How a ferrite stop band responds when one condition is changed

Question. A ferrite slab, magnetised in its plane, carries a stop band that covers the X band, taken here as 8 to 12 GHz. A wave of 10 GHz meets the slab at normal incidence. What happens to the band edges, and to the depth the wave reaches, if we change the bias, the magnetisation, the permittivity or the polarisation? And what happens if the magnetisation is turned to point along the wave?

For each change, predict the sign before you read the numbers.

The model

The slab is laterally unbounded, saturated and uniform. Exchange, anisotropy and damping are left out, and the relative permittivity ε is real and isotropic. The static internal field H₀ and the magnetisation Ms both point along +z. With γ > 0, the magnetisation obeys

dM/dt = −γμ₀ M × H.

Define f₀ = γμ₀H₀/2π and fM = γμ₀Ms/2π. Small fields h and m vary as exp(−iωt), with ω = 2πf. To first order,

−iω mx = 2π(−f₀ my + fM hy)
−iω my = 2π(f₀ mx − fM hx).

Solving for m and adding h gives the transverse flux density:

bx = μ₀(μ hx − iκ hy)
by = μ₀(iκ hx + μ hy)
μ = 1 + f₀fM/(f₀² − f²)
κ = f fM/(f₀² − f²).

μ and κ are relative quantities without units.

Wave across the magnetisation (Voigt geometry)

Let x be the slab normal and the direction of travel, with the electric field along z, parallel to Ms. The fields vary with x alone, so div b = 0 forces the oscillating bx to vanish. Then hx = iκ hy/μ, and by = μ₀μeff hy with

μeff = (μ² − κ²)/μ = (f₂² − f²)/(f₁² − f²)
f₁ = √(f₀(f₀ + fM))
f₂ = f₀ + fM.

Maxwell's equations give k² = εμeff ω²/c². μeff diverges at f₁, is negative between f₁ and f₂, and passes through zero at f₂. Where it is negative, k is imaginary and the wave decays as exp(−x/δ), with

δ = c/(2πf √(ε|μeff|)).

So f₁ and f₂ are the edges of the stop band.

Starting point

The model slab has an assumed g factor of 2, an assumed μ₀Ms of 0.30 T and an assumed ε of 12. The field is applied in the plane, where a laterally unbounded slab has no demagnetising field, so the internal field equals the applied one. We set μ₀H₀ = 0.15 T.

f₀ = 4.20 GHz, fM = 8.40 GHz
f₁ = 7.27 GHz, f₂ = 12.6 GHz
At 10 GHz: μeff = −1.25, δ = 1.23 mm

Each change below starts again from these values.

Change 1: raise the bias from 0.15 T to 0.18 T

Reasoning. Both edges contain f₀, so both move up. The upper edge moves by the same amount as f₀. The lower edge has the slope

df₁/df₀ = (2f₀ + fM)/(2f₁).

This is the arithmetic mean of f₀ and f₀ + fM divided by their geometric mean, so it is larger than 1. The lower edge gains on the upper one, and the band narrows while it rises.

For the depth, write |μeff| = (f₂² − f²)/(f² − f₁²) inside the band. A larger f₀ raises the numerator and lowers the denominator. Hence |μeff| grows and δ shrinks, as long as f stays inside the band. To first order in the change Δf₀,

Δ ln δ = −½ [2f₂/(f₂² − f²) + (2f₀ + fM)/(f² − f₁²)] Δf₀.

This predicts δ ≈ 0.887 mm.

Calculation. The edges become f₁ = 8.23 GHz and f₂ = 13.4 GHz. The width goes from 5.32 GHz to 5.21 GHz. At 10 GHz, μeff = −2.49 and δ = 0.872 mm.

Consequence: a wave of 8 GHz, which decayed in the slab before, now lies below the band and propagates. More bias gives a shorter decay length at 10 GHz and opens the bottom of the X band.

Both edges rise with the bias and draw closer together, and the stop band between them covers the whole X band only over a limited range of bias, which includes 0.15 T but not 0.18 T. The curves show f₁ and f₂ in the Voigt geometry against μ₀H₀, with μ₀Ms held at 0.30 T. The horizontal lines mark the limits of the X band, and the vertical lines the two bias values.

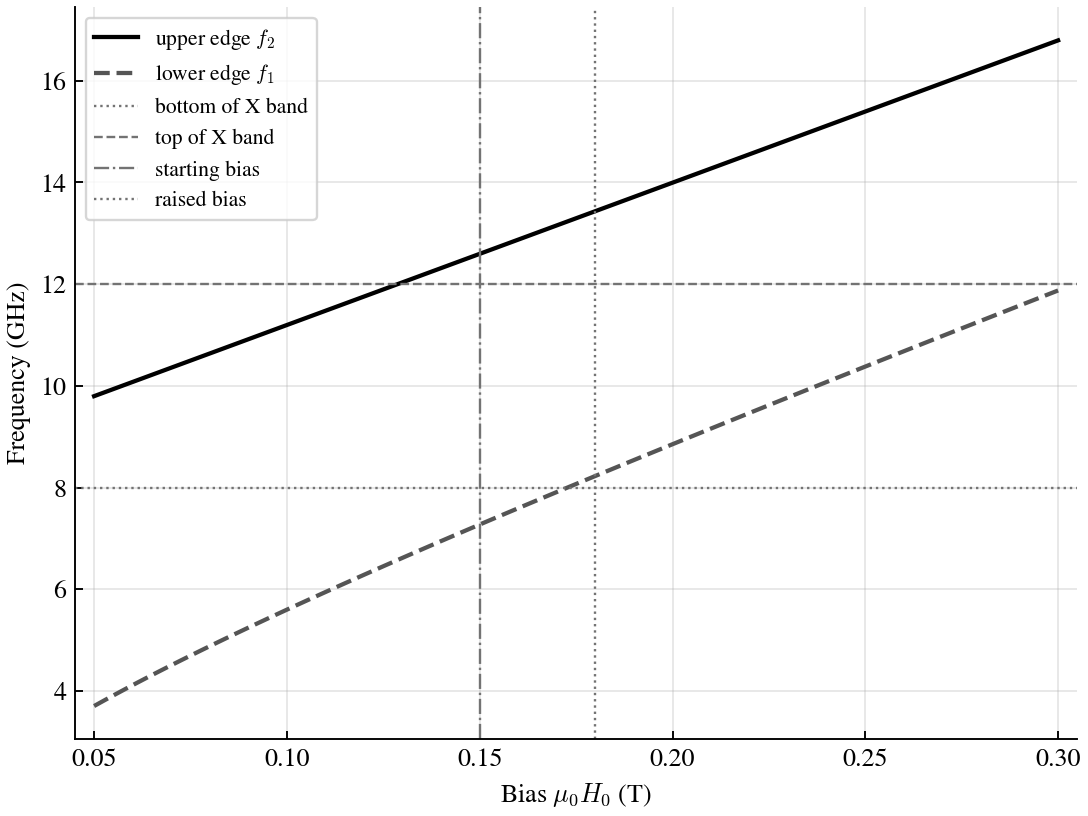

Change 2: lower μ₀Ms from 0.30 T to an assumed 0.27 T

Reasoning. The applied field stays the same and there is no in-plane demagnetising field, so f₀ does not move. The upper edge falls by the full change in fM. The lower edge has the slope

df₁/dfM = f₀/(2f₁),

which is below one half because f₀ < f₁. Both edges fall, the upper one faster, and the band narrows from the top. Now the numerator of |μeff| falls and its denominator grows, so δ increases. To first order,

Δ ln δ = −½ [2f₂/(f₂² − f²) + f₀/(f² − f₁²)] ΔfM.

With ΔfM negative, this predicts δ ≈ 1.53 mm.

Calculation. The edges become f₁ = 7.03 GHz and f₂ = 11.8 GHz. At 10 GHz, μeff = −0.755 and δ = 1.59 mm.

Consequence: the top of the X band, at 12 GHz, now lies above the stop band and propagates. Compare with change 1, where the bottom was lost.

Change 3: raise ε from 12 to an assumed 15

Reasoning. ε appears in neither f₁ nor f₂, so the edges stay where they are. In δ it appears as 1/√ε, so the wave decays over a shorter distance.

Calculation. δ falls from 1.23 mm to 1.10 mm.

Change 4: reverse the bias and the magnetisation

Reasoning. Both f₀ and fM change sign in the equations of motion. μ contains their product and stays the same. κ contains fM once and changes sign. Since μeff contains κ², the edges and δ do not respond.

Calculation. κ at 10 GHz goes from −1.02 to 1.02, while μeff stays at −1.25. The sign of the Faraday rotation below does respond.

Change 5: turn the polarisation by 90°

Reasoning. The electric field now lies along y and the magnetic field of the wave along z, parallel to Ms. The first-order torque Ms × h vanishes, so m = 0 and the relative permeability is 1. The stop band is gone for this polarisation.

Calculation. The wave number is real, k = 2πf√ε/c, and the wavelength inside the slab is 8.65 mm at 10 GHz.

Change 6: turn the magnetisation along the wave (Faraday geometry)

Keep the internal field at 0.15 T, but point it and Ms along the slab normal. We now call this normal z, and the wave travels along it. The demagnetising field of the slab equals Ms in this direction, so μ₀ times the applied field has to be 0.450 T.

Reasoning. The natural waves are now circular. A field that turns counterclockwise about +z has hy = i hx and sees μ + κ. The opposite sense sees μ − κ:

μ + κ = (f₀ + fM − f)/(f₀ − f)
μ − κ = (f₀ + fM + f)/(f₀ + f).

The second is positive at every frequency. The first is negative between f₀ and f₀ + fM. The upper edge is the same as before, the lower edge drops from f₁ to f₀, and the band acts on one sense of rotation alone. Our frequency lies inside it. A linearly polarised wave, which is the sum of both senses, therefore loses one of them with depth and tends to a circular wave.

Calculation. At 10 GHz, μ + κ = −0.448 and μ − κ = 1.59. The counterclockwise part decays with δ = 2.06 mm, and the clockwise part propagates.

Change 7: keep the Faraday geometry and double a high frequency

Outside the band both circular waves propagate, with wave numbers k₊ for μ + κ and k₋ for μ − κ. After a distance s their field angles are ωt − k₊s and −(ωt − k₋s). Equal amplitudes add up to a linear field whose direction has turned by (k₋ − k₊)s/2. The rotation per length, counted counterclockwise about +z, is

θ = (ω√ε/2c) [√(μ − κ) − √(μ + κ)].

Now go from 40 GHz to 80 GHz.

Reasoning. Doubling the frequency doubles the prefactor, which suggests twice the rotation. But the bracket shrinks too. For f much larger than f₀ and fM,

[…] = (fM/f) [1 + (8f₀² + 4f₀fM + fM²)/(8f²) + …].

The leading factor 1/f cancels the prefactor, and θ tends to the frequency-independent value

θ∞ = ωM√ε/(2c), with ωM = 2πfM.

The first correction is positive and falls to a quarter when f doubles. So the rotation should drop slightly towards θ∞.

Calculation. θ is 18.0 degrees per mm at 40 GHz and 17.6 degrees per mm at 80 GHz. The limit θ∞ is 17.5 degrees per mm. The excess over the limit goes from 2.88 % to 0.696 %.

Change 8: send the wave back through the slab

Reasoning. μ + κ and μ − κ belong to senses of rotation about +z, the direction of Ms, whichever way the wave travels. A returning wave therefore turns in the same sense about +z, and the two rotations add. This is what makes Faraday rotation non-reciprocal. Reversing bias and magnetisation, in contrast, changes the sign of κ and with it the sign of θ.

Calculation. At 40 GHz a path of 2.50 mm turns the polarisation by 45°. After the same path back, it stands at 90° to its original direction.